# Trap-filled-limit voltage of a gate dielectric

I want the voltage at which electrons injected from one contact have filled a uniform density of deep traps, and I want to see what the current does there. Electrostatics gives the voltage. The current needs a transport model, which I add afterwards.

## Premises and signs

The film occupies $0<x<t$, with the injecting contact (cathode) at $x=0$ and the anode at $x=t$. All quantities depend on $x$ alone, and the permittivity $\varepsilon$ is uniform. I write $q>0$ for the elementary charge.

- The traps have uniform density $N_t$. An empty trap is neutral and a filled one carries $-q$. All are empty at the start.
- There is no other fixed charge, and no holes are present.
- With $\phi$ the electrostatic potential, I define $F=d\phi/dx$. A positive $F$ pushes electrons towards the anode.
- The field vanishes at the injecting contact: $F(0)=0$.

The voltage $V=\phi(t)-\phi(0)$ is the potential difference across the film itself. To relate it to the applied voltage $V_a$ (anode relative to cathode), I take metal contacts with work functions $\Phi_c$ and $\Phi_a$, and no interface dipoles or interface layers. The Fermi energy at each contact is then $-q\phi-\Phi$. Since the cathode Fermi energy lies $qV_a$ above that of the anode,

$$qV_a=\big[-q\phi(0)-\Phi_c\big]-\big[-q\phi(t)-\Phi_a\big]=qV+\Phi_a-\Phi_c .$$

For equal work functions $V_a=V$.

## The voltage needed to fill the traps

Let $n(x)$ be the density of free electrons and $n_t(x)$ that of filled traps. The charge density is $-q(n+n_t)$, so Poisson's equation reads

$$\frac{dF}{dx}=\frac{q}{\varepsilon}\,(n+n_t).$$

I integrate once from the cathode, where $F=0$, and once more to get the voltage:

$$V=\int_0^t F(x)\,dx=\frac{q}{\varepsilon}\int_0^t\!dx\int_0^x\!dx'\,\big[n(x')+n_t(x')\big].$$

Exchanging the order of integration, a charge at $x'$ contributes for every $x$ between $x'$ and $t$. Hence

$$V=\frac{q}{\varepsilon}\int_0^t (t-x)\,\big[n(x)+n_t(x)\big]\,dx .$$

Now I set $n_t=N_t$ everywhere. The trap part is elementary, because $\int_0^t(t-x)\,dx=t^2/2$:

$$V=\frac{qN_tt^2}{2\varepsilon}+\frac{q}{\varepsilon}\int_0^t(t-x)\,n(x)\,dx .$$

The last term cannot be negative. Complete filling with $F(0)=0$ therefore requires at least

$$\boxed{V_{\rm TFL}=\frac{qN_tt^2}{2\varepsilon}}$$

and the equality holds when the free charge contributes nothing. Below $V_{\rm TFL}$ some traps must still be empty. At equality the field is $F(x)=qN_tx/\varepsilon$, which reaches $2V_{\rm TFL}/t$ at the anode.

## Adding the current

To find how the current behaves near this voltage, I add three premises: steady state, transport by drift with constant mobility $\mu$, and trapping by exchange with the conduction band. The magnitude of the current density is then the same at every $x$:

$$J=q\mu nF .$$

Let the capture rate per volume be $c\,n(N_t-n_t)$ and the emission rate $e\,n_t$, with constant $c$ and $e$. In steady state they balance, which gives

$$n_t=\frac{N_t\,n}{n+n_1},\qquad n_1=\frac{e}{c}.$$

The density $n_1$ is the free-electron density at which half the traps are filled. Deep traps emit slowly, so I express depth by a large ratio $B=N_t/n_1$. I also write $b=1+B$.

The convenient variable is $u=n_1/n$. From the current equation,

$$F=\frac{J}{q\mu n_1}\,u ,$$

so $u=0$ at the cathode. The trap occupancy is $n_t/N_t=1/(1+u)$. Poisson's equation becomes

$$\frac{J}{q\mu n_1}\frac{du}{dx}=\frac{qn_1}{\varepsilon}\left(\frac1u+\frac{B}{1+u}\right)=\frac{qn_1}{\varepsilon}\,\frac{1+bu}{u(1+u)} .$$

I separate the variables, with the length $X=\varepsilon J/(q^2\mu n_1^2)$:

$$dx=X\,\frac{u(1+u)}{1+bu}\,du .$$

Let $s$ be the value of $u$ at the anode. Integrating $dx$ and $F\,dx$ across the film gives

$$t=X\,G_1(s),\qquad V=\frac{J}{q\mu n_1}\,X\,G_2(s),$$

$$G_1=\int_0^s\frac{u(1+u)}{1+bu}\,du,\qquad G_2=\int_0^s\frac{u^2(1+u)}{1+bu}\,du .$$

Polynomial division provides the integrals. With $k=(b-1)/b^2$,

$$\frac{u(1+u)}{1+bu}=\frac ub+k-\frac{k}{1+bu},$$

and therefore

$$G_1=\frac{s^2}{2b}+ks-\frac kb\ln(1+bs),$$

$$G_2=\frac{s^3}{3b}+\frac{ks^2}{2}-\frac{ks}{b}+\frac{k}{b^2}\ln(1+bs).$$

I eliminate $X=t/G_1$. Since $J/(q\mu n_1)=qn_1X/\varepsilon$, the current–voltage curve in parametric form is

$$J=\frac{J_1}{G_1(s)},\quad J_1=\frac{q^2\mu n_1^2t}{\varepsilon},\qquad \frac{V}{V_{\rm TFL}}=\frac{2\,G_2(s)}{B\,G_1(s)^2}.$$

The curve assigns one current to each voltage. At fixed $F$, a larger $J$ means a larger $n$ and hence a larger $dF/dx$. The distance needed to reach a given $F$ then shrinks, so $F$ at each $x>0$ grows, and $V$ grows with it.

## The two ends of the curve

**Small current, $s\to\infty$ at fixed $B$.** The highest powers dominate: $G_1\to s^2/(2b)$ and $G_2\to s^3/(3b)$. This gives

$$\frac{V}{V_{\rm TFL}}\to\frac{8b}{3Bs},\qquad J\to\frac{2b}{s^2}J_1 .$$

Eliminating $s$, I get $J=\dfrac{9B^2}{32b}\left(\dfrac{V}{V_{\rm TFL}}\right)^2J_1$. Because $BV/V_{\rm TFL}=2\varepsilon V/(qn_1t^2)$, this is

$$J=\frac{1}{b}\,\frac{9\,\varepsilon\mu V^2}{8\,t^3}.$$

**Large current, $s\to0$ at fixed $B$.** Here the denominator $1+bu$ tends to 1, so $G_1\to s^2/2$ and $G_2\to s^3/3$. Now $V/V_{\rm TFL}\to 8/(3Bs)$ and $J\to2J_1/s^2$. The same elimination gives the trap-free square law (Mott–Gurney law):

$$J=\frac{9\,\varepsilon\mu V^2}{8\,t^3}.$$

At equal voltage the two square laws differ by the factor $b=1+N_t/n_1$. The current has to make up this factor somewhere between them.

## Where the steep rise sits

Between the two ends I let the traps become deep, $B\to\infty$, and choose $s$ so that $s\to0$ while $bs\to\infty$. Dividing the closed forms by the appropriate powers of $s$,

$$\frac{bG_1}{s}=\frac s2+\left(1-\frac1b\right)\left[1-\frac{\ln(1+bs)}{bs}\right]\to1,$$

$$\frac{bG_2}{s^2}=\frac s3+\left(1-\frac1b\right)\left[\frac12-\frac1{bs}+\frac{\ln(1+bs)}{(bs)^2}\right]\to\frac12 .$$

Consequently

$$\frac{V}{V_{\rm TFL}}\to\frac{2}{B}\cdot\frac{s^2/(2b)}{s^2/b^2}=\frac bB\to1 ,\qquad \frac{J}{J_1}\to\frac bs .$$

(The second arrow means that the ratio of the two sides tends to 1.)

To see the steepness, I take $s=B^{-a}$ with a fixed exponent $0<a<1$. Each such choice has $V\to V_{\rm TFL}$, while $J/J_1$ grows as $B^{1+a}$. Two exponents $a_1<a_2$ thus give currents whose ratio grows as $B^{a_2-a_1}$, although their voltages approach the same value. In the deep-trap limit the curve becomes vertical at $V_{\rm TFL}$. The steep rise is centred on this voltage, and above it the current passes into the trap-free square law.

The charge balance agrees with this. In the same limit $u\le s$ throughout the film, so every occupancy is at least $1/(1+s)$ and tends to 1. The trapped charge by itself then accounts for a voltage tending to $V_{\rm TFL}$. As the total voltage has the same limit, the share due to free charge tends to zero relative to $V_{\rm TFL}$.

## Illustration: a 50 nm Ta₂O₅ model film

I take a model Ta₂O₅ film of thickness 50 nm with equal contact work functions. The relative permittivity 25, the trap density 10¹⁸ cm⁻³ and the half-filling density $n_1=$ 10¹² cm⁻³ are all assumed, so the results belong to the model. The boxed formula gives

$$V_{\rm TFL}=\frac{qN_tt^2}{2\varepsilon}$$

= 0.905 V. The filled traps hold 5.00 × 10¹² electrons per cm², and the field at the anode is 3.62 × 10⁵ V/cm when free charge is left out.

For the steepness I solve $2G_2/(BG_1^2)=V/V_{\rm TFL}$ for $s$ at two voltages. The fraction of traps still empty at the anode is $s/(1+s)$. The mobility cancels from the ratio of the currents.

| $V/V_{\rm TFL}$ | $V$ (V) | $s$ | Empty fraction at anode |
|---|---|---|---|
| 0.9 | 0.814 | 0.326 | 0.246 |
| 1.1 | 0.995 | 7.31 × 10⁻⁵ | 7.31 × 10⁻⁵ |

Between these two voltages the current rises by a factor of 5520. A square law would give a factor of 1.49 over the same interval.

The full current–voltage curve is compared here with the two square laws that hold at its ends, for the model film's fixed ratio $N_t/n_1=$ 1.00 × 10⁶. At low voltage the current lies close to the lower law. It rises steeply around $V_{\rm TFL}$ and then approaches the trap-free law from below.

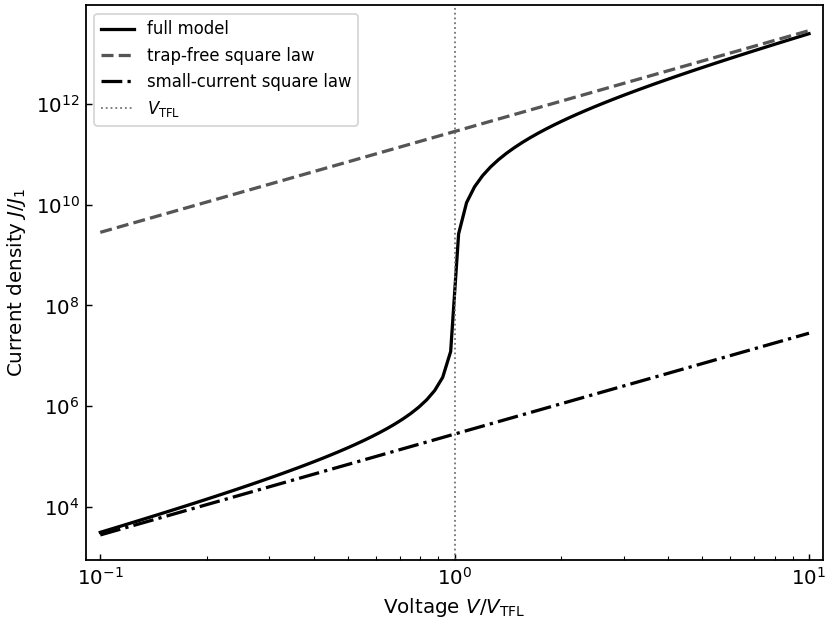

